**Threading density in a relaxed InAs-on-GaAs film**

**Problem.** Threading arms are the dislocation segments that run from the mismatched interface to the free surface. Their density ρ is the number that cross unit area of the growth surface at film thickness h. Consider a model (001) film of the InAs-on-GaAs kind with these premises:

- From thickness h₀ = 200 nm on, no arms are created, and arms vanish by pairwise annihilation alone.
- The arms are straight and do not glide. They lie along the four directions [±1 ±1 2], with the line sense pointing to the surface.
- Their Burgers vectors are the twelve vectors of type ½⟨110⟩. All 48 combinations of Burgers vector and direction are equally populated at h₀.
- Two arms with opposite Burgers vectors annihilate when their lateral distance falls to r_A, assumed to be 100 nm. Other pairs pass without reaction.
- The lateral positions of arms that have not yet met are uncorrelated at every thickness.

Film A has ρ₀ = 10¹⁰ cm⁻² at h₀, and film B has ρ₀ = 2 × 10¹⁰ cm⁻².

(a) Derive the rate law for ρ and compute its coefficient K.
(b) Find ρ in both films at h = 5000 nm.
(c) At what thickness does film A reach 10⁹ cm⁻²?
(d) From what thickness on does 1/(Kh) exceed the density of film A by at most 5 %?

**Solution**

**(a) Rate law.** When the film grows by dh, the point where an arm meets the surface shifts laterally by (±½, ±½) dh. Let g_ij dh be the relative shift of two arms with directions i and j. For a given i, the four values of g_ij are 0, 1, 1 and √2, so that

Σ_j g_ij = 2 + √2.

Seen from one arm, a partner of direction j is captured if it lies in a strip of width 2r_A and length g_ij dh. Each of the 48 classes has density ρ/48, and an arm reacts with the four classes of opposite Burgers vector. The probability that it vanishes during dh is therefore

2r_A (2 + √2)(ρ/48) dh.

This probability is the same for every class, so equal populations stay equal. Multiplying by ρ counts the loss of every arm once, including both members of each pair:

dρ/dh = −Kρ², with K = (2 + √2) r_A/24.

K is a length. Here

K = (2 + √2)(100 nm)/24 = 14.2 nm.

**(b) Density at a given thickness.** Dividing the rate law by −ρ² gives d(1/ρ)/dh = K. Integration from h₀ to h yields

1/ρ(h) = 1/ρ₀ + K(h − h₀),

or

ρ(h) = ρ₀/[1 + Kρ₀(h − h₀)].

The growth after h₀ is h − h₀ = 4800 nm. The dimensionless product Kρ₀(h − h₀) is 6.83 for film A and 13.7 for film B. Hence

ρ_A = (10¹⁰ cm⁻²)/(1 + 6.83) = 1.28 × 10⁹ cm⁻²,

ρ_B = (2 × 10¹⁰ cm⁻²)/(1 + 13.7) = 1.36 × 10⁹ cm⁻².

The ratio ρ_B/ρ_A has fallen from 2 at h₀ to 1.07. The difference 1/ρ_A − 1/ρ_B keeps its initial value, while both reciprocals grow by K(h − h₀).

**(c) Thickness for a target density.** Solving the integrated law for h at the target density ρ_t gives

h = h₀ + (1/K)(1/ρ_t − 1/ρ₀).

For film A this is

h = 200 nm + 6330 nm = 6530 nm.

**(d) Approach to the inverse-thickness law.** Define the length ℓ = 1/(Kρ₀). The density becomes

ρ(h) = 1/[K(h − h₀ + ℓ)],

and therefore

[1/(Kh)]/ρ(h) = 1 + (ℓ − h₀)/h.

The right-hand side tends to 1 as h → ∞ for every ρ₀ > 0. The starting density thus drops out of the leading behaviour, ρ → 1/(Kh), and survives in the correction (ℓ − h₀)/h.

For film A, ℓ = 703 nm. This is larger than h₀, so 1/(Kh) lies above the density. The relative excess (ℓ − h₀)/h decreases with h and equals 5 % at

h = (ℓ − h₀)/(5 %) = (503 nm)/(5 %) = 1.01 × 10⁴ nm.

From this thickness on, 1/(Kh) meets the stated tolerance for film A.

The plot below shows the densities of both films and the limiting form 1/(Kh) against thickness from h₀ = 200 nm on, with r_A = 100 nm. The densities start a factor of 2 apart, draw together as the films thicken, and approach 1/(Kh) from below.

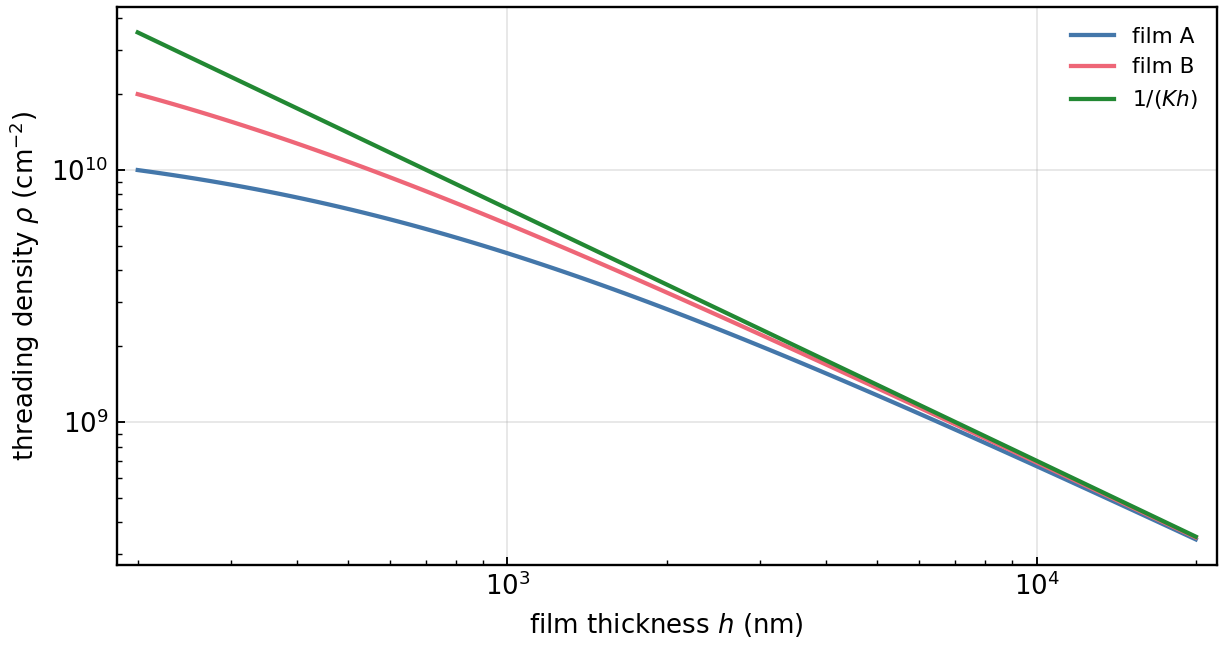

**Result.** Under the stated premises, ρ(h) = ρ₀/[1 + Kρ₀(h − h₀)], with the limiting form 1/(Kh). The numerical values belong to the model film, since K is proportional to the assumed r_A.